MISFIT STRAIN AND THE FERROELECTRIC TRANSITION OF A (001) FILM
Which electrostriction coefficient shifts Tc?

1. Model and conventions

Setting: BaTiO₃ on GdScO₃, treated as a model. The substrate is a thick, rigid, square net. The film is coherent, uniform and single-domain; its material, when free and nonpolar, is cubic. The film's electrodes are short-circuited and screen fully, so the field in the film is zero.

Axes 1 and 2 lie in the plane, axis 3 along the normal. Stress σ is positive in tension.

Misfit strain: um = (b − a₀)/a₀
b = in-plane period imposed by the substrate
a₀ = period of the free, nonpolar film
um < 0 is compression; um is held independent of temperature.

Polarisation: P = (0, 0, P). Mechanical conditions:
S₁ = S₂ = um (clamped), σ₁ = σ₂ = σ, σ₃ = 0 (free surface), no shear stress.

Free energy density at given stress, G, with strains Sᵢ = −∂G/∂σᵢ. Dielectric part:
α₁P² + α₁₁P⁴, α₁ = (T − θ)/(2ε₀C), α₁₁ > 0

θ is the Curie–Weiss temperature of the free crystal and C its Curie constant. The convention for α₁ follows from E = 2α₁P and P = ε₀χE with χ = C/(T − θ).

Electrostriction convention: Q₁₁ gives the strain along P, Q₁₂ the strain across it, each per P². Compliances are taken at constant P. Write s = s₁₁ + s₁₂; elastic stability makes s > 0.

Assumed model parameters:
θ = 400 K
C = 1.5 × 10⁵ K
Q₁₁ = 0.10 m⁴/C²
Q₁₂ = −0.04 m⁴/C²
s₁₁ = 8 × 10⁻¹² Pa⁻¹
s₁₂ = -3 × 10⁻¹² Pa⁻¹
α₁₁ = 2 × 10⁸ J m⁵/C⁴, independent of temperature
um = −1 %

The temperatures below are results of this model.

2. WRONG ATTEMPT (contains one false line)

(w1) The polarisation is out of plane, along a cube axis, so take the longitudinal coefficient:
G = α₁P² + α₁₁P⁴ − sσ² − 2Q₁₁σP²

(w2) The two equal in-plane strains add to −∂G/∂σ, so each is half of it:
um = sσ + Q₁₁P², so σ = (um − Q₁₁P²)/s

(w3) At fixed in-plane strain the potential is F = G + 2σum. Insert σ:
F = α₁P² + α₁₁P⁴ + (um − Q₁₁P²)²/s

(w4) Collect the P² terms:
A = α₁ − 2Q₁₁um/s

(w5) Set A = 0:
T_wrong = θ + 4ε₀C Q₁₁um/s

With the model parameters the shift is −1060 K and T_wrong = −663 K. The attempt concludes that compression suppresses out-of-plane polarisation at every temperature. This conclusion is wrong.

3. The symptom

Remove the substrate: put σ = 0 in (w2). The in-plane strain becomes Q₁₁P². By the definition of Q₁₁, the strain along the normal is also Q₁₁P². The free polar crystal would then have a = c.

Compare with tetragonal BaTiO₃, polar axis along c. Compiled values (Wikipedia, 300 K):
a = 3.994 Å
c = 4.034 Å
c/a = 1.010

The axes differ, so (w2) fails already for a free crystal. The negative T_wrong by itself would prove nothing: it could mean that the film has no such transition. The equality a = c is what convicts the attempt.

4. The faulty line

It is (w1). Steps (w2) to (w5) follow correctly from it.

The full coupling of normal stresses to polarisation is
−Q₁₁(σ₁P₁² + σ₂P₂² + σ₃P₃²)
−Q₁₂[σ₁(P₂² + P₃²) + σ₂(P₁² + P₃²) + σ₃(P₁² + P₂²)]

Put P₁ = P₂ = 0 and σ₃ = 0. Each Q₁₁ term contains one of these zeros and vanishes. What survives is
−Q₁₂(σ₁ + σ₂)P₃² = −2Q₁₂σP²

The index pair is set by the stress axis and the polarisation axis together. Here the stress is in plane and the polarisation is normal to it: the coupling is transverse.

5. Mended derivation

(1) Energy at given stress:
G = α₁P² + α₁₁P⁴ − sσ² − 2Q₁₂σP²

(2) Clamping condition:
um = sσ + Q₁₂P², so σ = (um − Q₁₂P²)/s

(3) Potential at fixed in-plane strain, F = G + 2σum:
F = α₁P² + α₁₁P⁴ + (um − Q₁₂P²)²/s

(4) Expand and order by powers of P:
F = um²/s + A P² + B P⁴
A = α₁ − 2Q₁₂um/s
B = α₁₁ + Q₁₂²/s

(5) Since α₁₁ > 0 and s > 0, B > 0. The transition is therefore continuous and lies at A = 0. Insert α₁:
A = (T − Tc)/(2ε₀C)

RESULT: Tc = θ + 4ε₀C Q₁₂um/(s₁₁ + s₁₂)

With Q₁₂ < 0, compression (um < 0) gives a positive product Q₁₂um and raises Tc. Tension lowers it.

Mechanical reading: polarising along the normal makes a free film contract in plane. A substrate that already compresses the film favours this contraction.

Check by matching: choose um = Q₁₂P₀², the in-plane strain of a free crystal with polarisation P₀. Then (2) gives σ = 0 at P = P₀, and (3) returns the free-crystal energy α₁P₀² + α₁₁P₀⁴. The faulty version instead gives σ = −(Q₁₁ − Q₁₂)P₀²/s, a stress in a film that fits its substrate.

Check of the competing direction: let a small polarisation lie along axis 1. At P = 0 both in-plane stresses equal um/s. One couples through Q₁₁, the other through Q₁₂, so the coefficient of P₁² is
α₁ − (Q₁₁ + Q₁₂)um/s

By symmetry axis 2 gives the same. For um < 0 and Q₁₁ + Q₁₂ > 0, as in the model, this coefficient reaches zero below θ. The out-of-plane instability, above θ, comes first on cooling.

6. Size of the error

Correct shift: 425 K
Correct transition: Tc = 825 K
Wrong transition: T_wrong = −663 K

Subtract the two formulas:
T_wrong − Tc = 4ε₀C(Q₁₁ − Q₁₂)um/s = −1490 K

The ratio of the wrong shift to the right one is Q₁₁/Q₁₂ = −2.50. The slip changes both the sign and the size of the shift.

As compression grows, the correct Tc rises in a straight line from θ, while T_wrong falls more steeply and passes below absolute zero. Both are plotted against the misfit strain um, with θ = 400 K, C = 1.5 × 10⁵ K, Q₁₁ = 0.10 m⁴/C², Q₁₂ = −0.04 m⁴/C² and s = 5.00 × 10⁻¹² Pa⁻¹ held fixed.

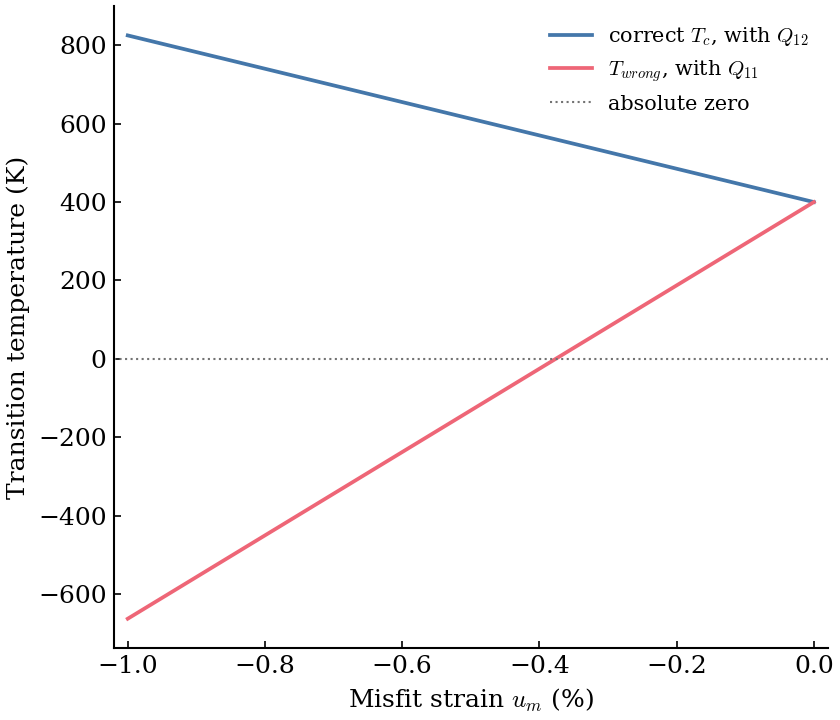

Consequence for a memory cell at 300 K: minimise F below Tc. From 2AP + 4BP³ = 0,
P² = −A/(2B) = (Tc − T)/(4ε₀C B)

The mended model has two states of equal energy, P = ±0.436 C/m². In the wrong attempt A > 0 at this temperature and its quartic coefficient α₁₁ + Q₁₁²/s is positive, so its one minimum is P = 0. The slip erases both stored states.